\section*{Layer growth rate by multiple terrace nucleation on a singular face}

\subsection*{Statement}

A singular face grows by islands that nucleate on its terraces, spread and merge. Let $h$ be the height of one layer, $J$ the number of nuclei formed per unit terrace area and unit time, and $v$ the speed of an island edge along its outward normal. Under premises 1 to 4 below, the long-time growth rate normal to the face is
\begin{equation}
R=\frac{h}{\Gamma(4/3)}\left(\frac{\pi J v^{2}}{3}\right)^{1/3},
\label{result}
\end{equation}
where $\Gamma$ is the gamma function. The mean time needed to add one layer at a fixed point is
\begin{equation}
\tau=\frac{h}{R}=\Gamma(4/3)\left(\frac{3}{\pi J v^{2}}\right)^{1/3}.
\label{tau}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Face.} The face is an unbounded plane. It has no steps from miscut or dislocations, so every step is the edge of a nucleated island of height $h$.
\item \textbf{Nucleation.} A layer nucleates on the area that it has not yet covered. In a small area $\delta A$ of this kind and a short time $\delta t$, a nucleus forms with probability $J\,\delta A\,\delta t$ to first order, independently of other areas and times. $J$ is constant, and a nucleus starts with zero radius.
\item \textbf{Spreading.} An island is a disc whose radius grows at the constant speed $v$. Islands that meet cover the union of their discs.
\item \textbf{Independent layers.} At a fixed point, let $T_n$ be the time between its covering by layer $n-1$ and its covering by layer $n$, with $T_1$ counted from the start of growth. The times $T_1,T_2,\ldots$ are independent. Each has the distribution of the covering time $T$ of a single layer that begins to nucleate at time zero on a complete terrace.
\end{enumerate}

Premise 4 is a closure assumption, made in addition to the other three. It replaces the spatial coupling between adjacent layers by a sequence of independent waiting times.

Angle brackets denote expectation values. If $N(t)$ is the number of layers that have covered the chosen point by time $t$, the growth rate is defined as
\begin{equation}
R=h\lim_{t\to\infty}\frac{\langle N(t)\rangle}{t}.
\label{definition}
\end{equation}
The premises are the same at every point of the plane, so the value of $R$ does not depend on the point chosen.

\subsection*{Proof}

\textbf{Step 1: nuclei on covered area may be included.} Consider the first layer. Generate candidate nuclei over the whole plane at the rate $J$, including places that the layer has already covered. Deleting the candidates that fall on covered places leaves the nucleation process of premise 2. It remains to show that the deleted candidates would not have changed the covered area.

Let a candidate appear at position $\mathbf r'$ and time $t'$ inside an island that started at $\mathbf r_0$ and $t_0$. Then
\begin{equation}
|\mathbf r'-\mathbf r_0|\le v(t'-t_0).
\end{equation}
A point $\mathbf r$ that the candidate's disc would cover at a later time $t$ satisfies $|\mathbf r-\mathbf r'|\le v(t-t')$. The triangle inequality gives
\begin{equation}
|\mathbf r-\mathbf r_0|\le |\mathbf r-\mathbf r'|+|\mathbf r'-\mathbf r_0|
\le v(t-t_0).
\label{triangle}
\end{equation}
The older island therefore covers $\mathbf r$ as well. The union of the discs of all candidates equals the union of the discs of the real islands, and the covered area can be calculated from the candidates, which form independently everywhere.

\textbf{Step 2: covering law of one layer.} The point $\mathbf r$ is uncovered at time $t$ if no candidate appeared early enough and close enough to reach it. A candidate formed at time $s$ reaches $\mathbf r$ by time $t$ if it lies within the distance $v(t-s)$. In the space formed by the two surface coordinates and time, these candidates occupy a cone of volume
\begin{equation}
V(t)=\int_0^t \pi v^{2}(t-s)^{2}\,ds=\frac{\pi v^{2}t^{3}}{3}.
\label{cone}
\end{equation}
Divide the cone into $m$ cells of equal volume $V/m$. By premise 2 a cell is empty with probability $1-JV/m$ to first order in $1/m$, and the cells are independent. The probability that the whole cone is empty is
\begin{equation}
P(T>t)=\lim_{m\to\infty}\left(1-\frac{JV}{m}\right)^{m}=e^{-JV(t)}.
\end{equation}
With the abbreviation
\begin{equation}
b=\frac{\pi J v^{2}}{3}
\end{equation}
this becomes
\begin{equation}
P(T>t)=e^{-bt^{3}}.
\label{survival}
\end{equation}
The same expression is the expected uncovered fraction of the layer at time $t$, because all points are equivalent.

\textbf{Step 3: mean covering time.} A positive time $T$ equals the integral over $t$ of a function that is 1 for $t<T$ and 0 afterwards. Taking the expectation value under the integral gives
\begin{equation}
\tau=\langle T\rangle=\int_0^\infty P(T>t)\,dt=\int_0^\infty e^{-bt^{3}}\,dt.
\end{equation}
Substitute $w=bt^{3}$, so that $dt=\frac13 b^{-1/3}w^{-2/3}\,dw$. Then
\begin{equation}
\tau=\frac{b^{-1/3}}{3}\int_0^\infty w^{-2/3}e^{-w}\,dw
=\frac{\Gamma(1/3)}{3}\,b^{-1/3}=\Gamma(4/3)\,b^{-1/3}.
\label{mean}
\end{equation}
The last equality uses $\Gamma(z+1)=z\,\Gamma(z)$ at $z=1/3$. Inserting $b$ gives (\ref{tau}).

\textbf{Step 4: many layers.} Layer $n$ covers the chosen point at the time $S_n=T_1+\cdots+T_n$, with $S_0=0$. Hence $N(t)$ is the largest $n$ for which $S_n\le t$. The first covering after time $t$ takes place at $S_{N(t)+1}$, which can be written as a sum over all layers,
\begin{equation}
S_{N(t)+1}=\sum_{i=1}^{\infty}T_i\,\chi_i ,
\end{equation}
where $\chi_i=1$ if $N(t)+1\ge i$ and $\chi_i=0$ otherwise. The condition $N(t)+1\ge i$ means $S_{i-1}\le t$. It involves the first $i-1$ waiting times and is therefore independent of $T_i$. Taking expectation values term by term, which is allowed because all terms are non-negative, gives
\begin{equation}
\langle S_{N(t)+1}\rangle=\tau\sum_{i=1}^{\infty}P\bigl(N(t)+1\ge i\bigr)
=\tau\,\bigl(\langle N(t)\rangle+1\bigr).
\label{wald}
\end{equation}
Since $S_{N(t)+1}>t$, this yields a lower bound:
\begin{equation}
\frac{\langle N(t)\rangle}{t}>\frac1\tau-\frac1t .
\label{lower}
\end{equation}

For an upper bound, replace each $T_i$ by the smaller of $T_i$ and a fixed time $c$. The shortened times have the mean
\begin{equation}
\tau_c=\int_0^c e^{-bt^{3}}\,dt .
\end{equation}
Let $N_c(t)$ be the number of layers counted with the shortened times. Shorter waiting times cannot reduce the count, so $N_c(t)\ge N(t)$. The first covering after $t$ now occurs no later than $t+c$, because one waiting time is at most $c$. Equation (\ref{wald}), applied to the shortened times, gives $\tau_c(\langle N_c(t)\rangle+1)\le t+c$, and therefore
\begin{equation}
\frac{\langle N(t)\rangle}{t}\le\frac{1}{\tau_c}\left(1+\frac ct\right)-\frac1t .
\label{upper}
\end{equation}
Let $t\to\infty$ at fixed $c$. The lower bound tends to $1/\tau$ and the upper bound to $1/\tau_c$. Then let $c\to\infty$, for which $\tau_c\to\tau$. The two bounds meet, and
\begin{equation}
\lim_{t\to\infty}\frac{\langle N(t)\rangle}{t}=\frac1\tau .
\end{equation}
With definition (\ref{definition}) and the mean time (\ref{mean}), $R=h/\tau=h\,b^{1/3}/\Gamma(4/3)$. This is (\ref{result}), and the proof is complete.

\subsection*{Consequences}

\textbf{Density of nuclei.} Real nuclei of a layer form at the rate $J$ on its uncovered fraction, which is given by (\ref{survival}). Their number per unit area, summed over the growth of the layer, is
\begin{equation}
n=J\int_0^\infty e^{-bt^{3}}\,dt=J\tau
=\Gamma(4/3)\left(\frac3\pi\right)^{1/3}\left(\frac Jv\right)^{2/3}.
\label{density}
\end{equation}
A larger nucleation rate raises $n$, whereas a larger step speed lowers it. Both raise $R$.

\textbf{Temperature dependence.} At fixed gas composition, define the local activation energy of a positive quantity $X$ by
\begin{equation}
E_X=-k_{\mathrm B}\,\frac{d\ln X}{d(1/T_{\mathrm s})},
\end{equation}
where $T_{\mathrm s}$ is the absolute surface temperature and $k_{\mathrm B}$ the Boltzmann constant. Take $h$ as independent of temperature. The logarithm of (\ref{result}) contains $\frac13\ln J+\frac23\ln v$ and terms that do not vary, so
\begin{equation}
E_R=\frac{E_J+2E_v}{3},\qquad
\frac{d\ln R}{dT_{\mathrm s}}=\frac{E_R}{k_{\mathrm B}T_{\mathrm s}^{2}} .
\label{activation}
\end{equation}

\textbf{Polygonal islands.} Replace the disc in premise 3 by a fixed convex shape $K$ that contains the nucleation site and has the same orientation for all islands of a layer. An island of age $a$ is $K$ enlarged by the factor $va$, and its area is $q\,v^{2}a^{2}$. For a convex shape, a vector in $\alpha K$ added to a vector in $\beta K$ lies in $(\alpha+\beta)K$ for positive $\alpha$ and $\beta$. This property takes the place of the triangle inequality in (\ref{triangle}). The sites from which an island of age $a$ covers a given point form an inverted copy of the island, with the same area. Steps 2 to 4 then hold with $\pi$ replaced by $q$:
\begin{equation}
R_K=\frac{h}{\Gamma(4/3)}\left(\frac{qJv^{2}}{3}\right)^{1/3}.
\label{polygon}
\end{equation}
For an equilateral triangle that nucleates at its centre and whose edges advance at speed $v$ along their normals, the inscribed circle has radius $va$. The triangle has height $3va$ and side $2\sqrt3\,va$, which gives $q=3\sqrt3$. At equal $J$ and $v$ its rate exceeds that of circular islands by the factor $(3\sqrt3/\pi)^{1/3}$.

\textbf{Bounded terrace.} Let the face be a convex terrace whose edge emits no steps, and consider a point at distance $d$ from the edge. Retain premises 2 to 4, with the single-layer covering time now taken on this terrace. Up to the time $t_0=d/v$, the cone of Step 2 fits inside the terrace and the covering law is unchanged. For $t>t_0$, the terrace contains at least the candidates within the radius $v(t-s)$ or $d$, whichever is smaller. The probability $P_d$ that the point is still uncovered then obeys
\begin{equation}
P_d(T>t)\le \exp\left[-bt_0^{3}-3bt_0^{2}(t-t_0)\right],
\end{equation}
because $\pi Jd^{2}=3bt_0^{2}$. Removing candidates outside the terrace cannot shorten the mean covering time $\tau_d$. Integrating the bound from $t_0$ to infinity and dividing by $\tau$ gives
\begin{equation}
0\le\frac{\tau_d-\tau}{\tau}\le
\frac{e^{-u^{3}}}{3u^{2}\,\Gamma(4/3)},\qquad u=b^{1/3}\frac dv .
\label{edge}
\end{equation}
The bound falls as the distance from the edge increases.

\subsection*{Numerical illustration}

Consider a model of an exactly oriented Si(111) face growing from SiCl$_4$ at 1100 $^\circ$C. The layer height is assumed to be 0.31 nm. At this temperature and a fixed gas composition, the nucleation rate is assumed to be 10¹¹ cm$^{-2}$ s$^{-1}$ and the step speed 10000 nm/s. The results below belong to this model.

Equation (\ref{tau}) gives a mean time per layer of 0.0189 s. The growth rate for circular islands follows from (\ref{result}):
\begin{center}
$R=$ 16.4 nm/s.
\end{center}
By (\ref{density}), each layer receives 1.89 × 10⁹ nuclei per cm$^2$. The corresponding length $n^{-1/2}$ is 230 nm.

If the islands are equilateral triangles with the same $J$ and $v$, equation (\ref{polygon}) gives 19.4 nm/s. The shape factor $(3\sqrt3/\pi)^{1/3}$ is 1.18.

The uncovered fraction of a layer stays close to 1 at first and then falls steeply, earlier for triangular islands than for circular ones. The curves show the covering law (\ref{survival}), with $\pi$ replaced by $q=3\sqrt3$ in $b$ for the triangles, at the fixed values $J=$ 10¹¹ cm$^{-2}$ s$^{-1}$ and $v=$ 10000 nm/s. Vertical lines mark the mean times per layer, 18.9 ms for circles and 16.0 ms for triangles.

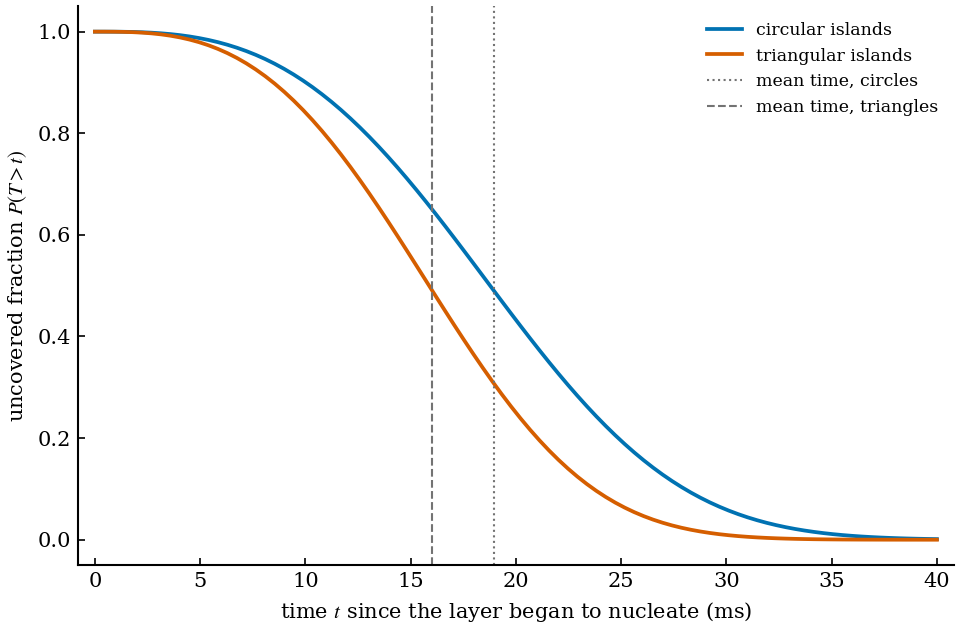

For a point 500 nm from the edge of a convex terrace, with circular islands, the bound (\ref{edge}) on the relative increase of the mean covering time is 1.4 × 10⁻⁷.

Let the local activation energies be assumed as $E_J=$ 4 eV and $E_v=$ 1 eV. Equation (\ref{activation}) then gives $E_R=$ 2 eV, and the relative temperature coefficient of the growth rate is 0.0123 K$^{-1}$.